## Inferring carrier velocity and ionisation coefficient from avalanche gain

**Model.** A uniform field fills a semiconductor layer $0<x<W$. Electrons drift towards $+x$ and holes towards $-x$, both at speed $v$, and both have the local ionisation coefficient $a$ (ionisations per unit path). Electrons enter at $x=0$ with current density $J_0e^{i\omega t}$, and no holes enter at $x=W$. The voltage across the layer is constant, and space charge and dark current are neglected.

Let $J_n,J_p$ be the amplitudes of the two conduction current densities, both counted positive. With $S=J_n+J_p$, $D=J_n-J_p$ and $s=i\omega/v$, continuity gives

$$D'=(2a-s)S,\qquad S'=-sD,$$

with $S(0)+D(0)=2J_0$ and $S(W)=D(W)$. At constant voltage the terminal current density is the mean $\bar S$ of $S$ over the layer, so the gain is $M=\bar S/J_0$.

At $\omega=0$, $S$ is constant. Integrating $D'$ gives $2S-2J_0=2aWS$, hence

$$M_0=\frac{1}{1-aW}.$$

**Response near breakdown.** Let $1-aW$ and $\omega W/v$ be small and of the same order. To leading order $D=\bar S(2x/W-1)$, so

$$S(x)=S(0)+s\bar S\left(x-\frac{x^2}{W}\right).$$

The bracket averages to $W/6$ and vanishes at both ends, so $S(0)=S(W)=\bar S(1-sW/6)$. Integrating $D'$ over the layer now gives

$$2\bar S\left(1-\frac{sW}{6}\right)-2J_0=(2aW-sW)\bar S,$$

$$M(\omega)=\frac{M_0}{1+i\omega M_0W/(3v)}.$$

Define the bandwidth $B$ by $|M(2\pi B)|=M_0/\sqrt2$. The gain-bandwidth product is then

$$G=M_0B=\frac{3v}{2\pi W}.$$

The near-breakdown formula is compared here with the full solution of the continuity equations for low-frequency gains of 10 and 2, as $|M|/M_0$ against $f/B$, where $f=\omega/2\pi$ and $B=G/M_0$. At the higher gain the full solution stays close to the formula over the plotted range. At the lower gain it falls well below the formula at frequencies a few times $B$.

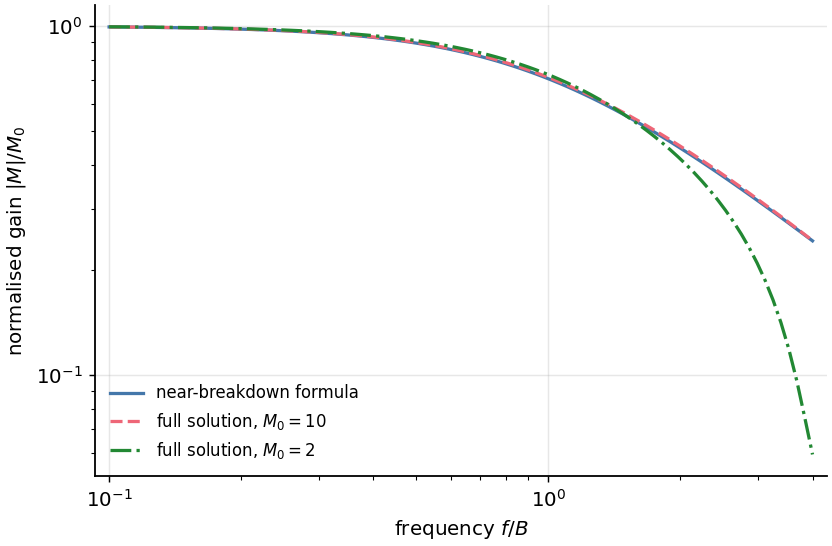

**Problem.** The following rounded readings, with independent standard errors, are made up for this exercise on a model layer. Find $v$, $a$ and their errors.

| Quantity | Value | Error |
|---|---|---|
| Thickness $W$ | 1000 nm | 20 nm |
| Low-frequency gain $M_0$ | 100 | 2 |
| Gain magnitude $M_1$ at $f_1=$ 1.0 GHz | 43 | 1 |

The error of $f_1$ is taken as zero.

**Solution.** The squared modulus of the response gives $M_1^{-2}=M_0^{-2}+(f_1/G)^2$. Therefore

$$G=\frac{f_1}{\sqrt{M_1^{-2}-M_0^{-2}}},\qquad v=\frac{2\pi WG}{3},\qquad a=\frac{1-1/M_0}{W}.$$

The data yield $G=$ 47.6 GHz, $B=$ 0.476 GHz, $v=$ 9.98 × 10⁶ cm/s and $a=$ 9900 cm⁻¹.

**Errors.** Write $\delta_W,\delta_0,\delta_1$ for the relative errors of $W,M_0,M_1$, and $r=M_0/M_1$. Differentiating the logarithms gives, to first order,

$$\frac{\delta v}{v}=\delta_W+\frac{r^2\delta_1-\delta_0}{r^2-1},\qquad
\frac{\delta a}{a}=-\delta_W+\frac{\delta_0}{M_0-1}.$$

For independent errors with relative standard deviations $\sigma_W,\sigma_0,\sigma_1$,

$$\left(\frac{\sigma_v}{v}\right)^2=\sigma_W^2+\frac{r^4\sigma_1^2+\sigma_0^2}{(r^2-1)^2},\qquad
\left(\frac{\sigma_a}{a}\right)^2=\sigma_W^2+\frac{\sigma_0^2}{(M_0-1)^2}.$$

The standard errors are 3.5 × 10⁵ cm/s for $v$ and 200 cm⁻¹ for $a$, or 3.5 % and 2.0 %.

The two results share the errors of $W$ and $M_0$. Their relative covariance is

$$-\sigma_W^2-\frac{\sigma_0^2}{(r^2-1)(M_0-1)},$$

which gives a correlation coefficient of −0.57. In the product $av$ the thickness error cancels to first order.

The factor $r^2/(r^2-1)$ multiplying $\delta_1$ is 1.23 here. It grows without bound as $r\to1$, so, for given relative errors of the thickness and the gains, $v$ becomes less precise as $M_1$ approaches $M_0$.